## Problem

Silicon nitride, initially free of oxide, is oxidised in pure O₂ at 1000 °C and 10 atm by

$$\mathrm{Si_3N_4+3\,O_2\rightarrow 3\,SiO_2+2\,N_2}.$$

The following data were made for this exercise. The uncertainties are independent standard deviations.

| Quantity | Value |
|---|---|
| Oxidation time $t$ | 14400 s |
| Oxide thickness $x$ | 118 ± 2 nm |
| N₂ dissolved in the oxide, $N$ | (7.6 × 10¹² ± 4 × 10¹¹) molecules cm⁻² |

The model assumes an oxide density $c$ = 2.2 × 10²² SiO₂ units cm⁻³. It also assumes Henry's law for N₂, with solubility $S$ = 4 × 10¹⁶ molecules cm⁻³ atm⁻¹. Take $t$, the O₂ pressure $p$, $c$ and $S$ as exact.

Find the permeabilities $P_{\mathrm{O}}$ of O₂ and $P_{\mathrm{N}}$ of N₂, the nitrogen pressure at the nitride interface, and their uncertainties.

**Premises.** Both gases permeate as molecules with constant permeabilities and quasi-steady fluxes. The reaction holds the O₂ pressure at the interface at zero. All N₂ formed enters the oxide, the ambient contains no N₂, and the dissolved N₂ is retained until it is measured.

## Solution

**1. Oxygen permeability.** The inward flux is $J_{\mathrm{O}}=P_{\mathrm{O}}\,p/x$. Each O₂ molecule forms one SiO₂ unit, so

$$c\,\frac{dx}{dt}=\frac{P_{\mathrm{O}}\,p}{x}\quad\Rightarrow\quad P_{\mathrm{O}}=\frac{c\,x^2}{2pt}.$$

This gives $P_{\mathrm{O}}$ = 1.06 × 10⁷ molecules cm⁻¹ s⁻¹ atm⁻¹.

**2. Interface pressure.** Let $p_i$ be the N₂ pressure in equilibrium with the oxide at the nitride interface. A uniform flux makes the N₂ profile linear, falling from $Sp_i$ to zero. Hence

$$N=\tfrac12 S p_i x\quad\Rightarrow\quad p_i=\frac{2N}{Sx}.$$

The result is $p_i$ = 32.2 atm.

**3. Nitrogen permeability.** Two N₂ molecules leave for every three O₂ molecules that arrive:

$$\frac{P_{\mathrm{N}}\,p_i}{x}=\frac23\,\frac{P_{\mathrm{O}}\,p}{x}\quad\Rightarrow\quad p_i=\frac23\,\frac{P_{\mathrm{O}}}{P_{\mathrm{N}}}\,p.$$

Inserting steps 1 and 2,

$$P_{\mathrm{N}}=\frac{c\,S\,x^3}{6Nt}.$$

This gives $P_{\mathrm{N}}$ = 2.20 × 10⁶ molecules cm⁻¹ s⁻¹ atm⁻¹, and $P_{\mathrm{N}}/P_{\mathrm{O}}$ = 0.207.

**4. Errors.** Write $r_x=\sigma_x/x$ and $r_N=\sigma_N/N$. To first order,

$$\frac{\delta P_{\mathrm{O}}}{P_{\mathrm{O}}}=2\frac{\delta x}{x},\qquad
\frac{\delta P_{\mathrm{N}}}{P_{\mathrm{N}}}=3\frac{\delta x}{x}-\frac{\delta N}{N},\qquad
\frac{\delta p_i}{p_i}=\frac{\delta N}{N}-\frac{\delta x}{x}.$$

Squaring and averaging, with no correlation between $\delta x$ and $\delta N$, gives the relative standard deviations:

| Result | Formula | Value |
|---|---|---|
| $P_{\mathrm{O}}$ | $2r_x$ | 3.4 % |
| $P_{\mathrm{N}}$ | $\sqrt{9r_x^2+r_N^2}$ | 7.3 % |
| $p_i$ | $\sqrt{r_x^2+r_N^2}$ | 5.5 % |

The shared thickness error correlates the two permeabilities. Their relative covariance is $6r_x^2$, and their correlation coefficient is

$$\rho=\frac{3r_x}{\sqrt{9r_x^2+r_N^2}},$$

which equals 0.69.

**5. Consistency and conclusion.** The N₂ produced per area is $2cx/3$, so the fraction still dissolved is $3N/(2cx)$ = 4.4 × 10⁻⁵. The N₂ balance in step 3 neglects this storage.

By step 3, $p_i>p$ exactly when $P_{\mathrm{N}}<\tfrac23P_{\mathrm{O}}$. The inferred permeabilities satisfy this condition. In the model, the interface pressure is therefore (32.2 ± 1.8) atm, above the ambient 10 atm by more than three standard deviations.

$P_{\mathrm{N}}/P_{\mathrm{O}}$ is varied in the plot of $p_i$ from step 3, with the O₂ pressure held at 10 atm. The interface pressure falls as the ratio rises and meets the ambient pressure at a ratio of 2/3. The inferred ratio of 0.207 lies to the left of this crossing, where $p_i>p$.

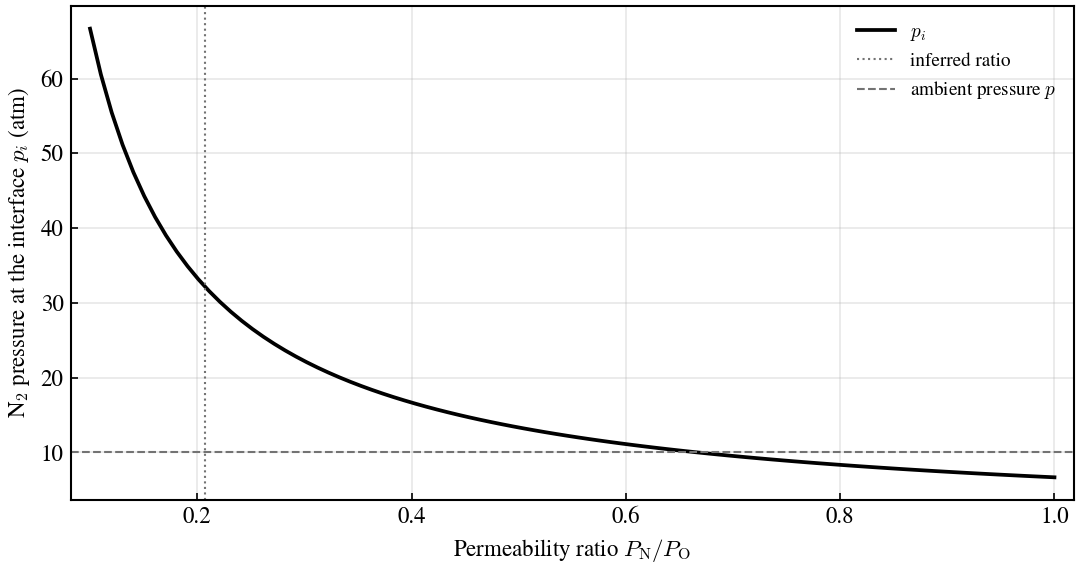

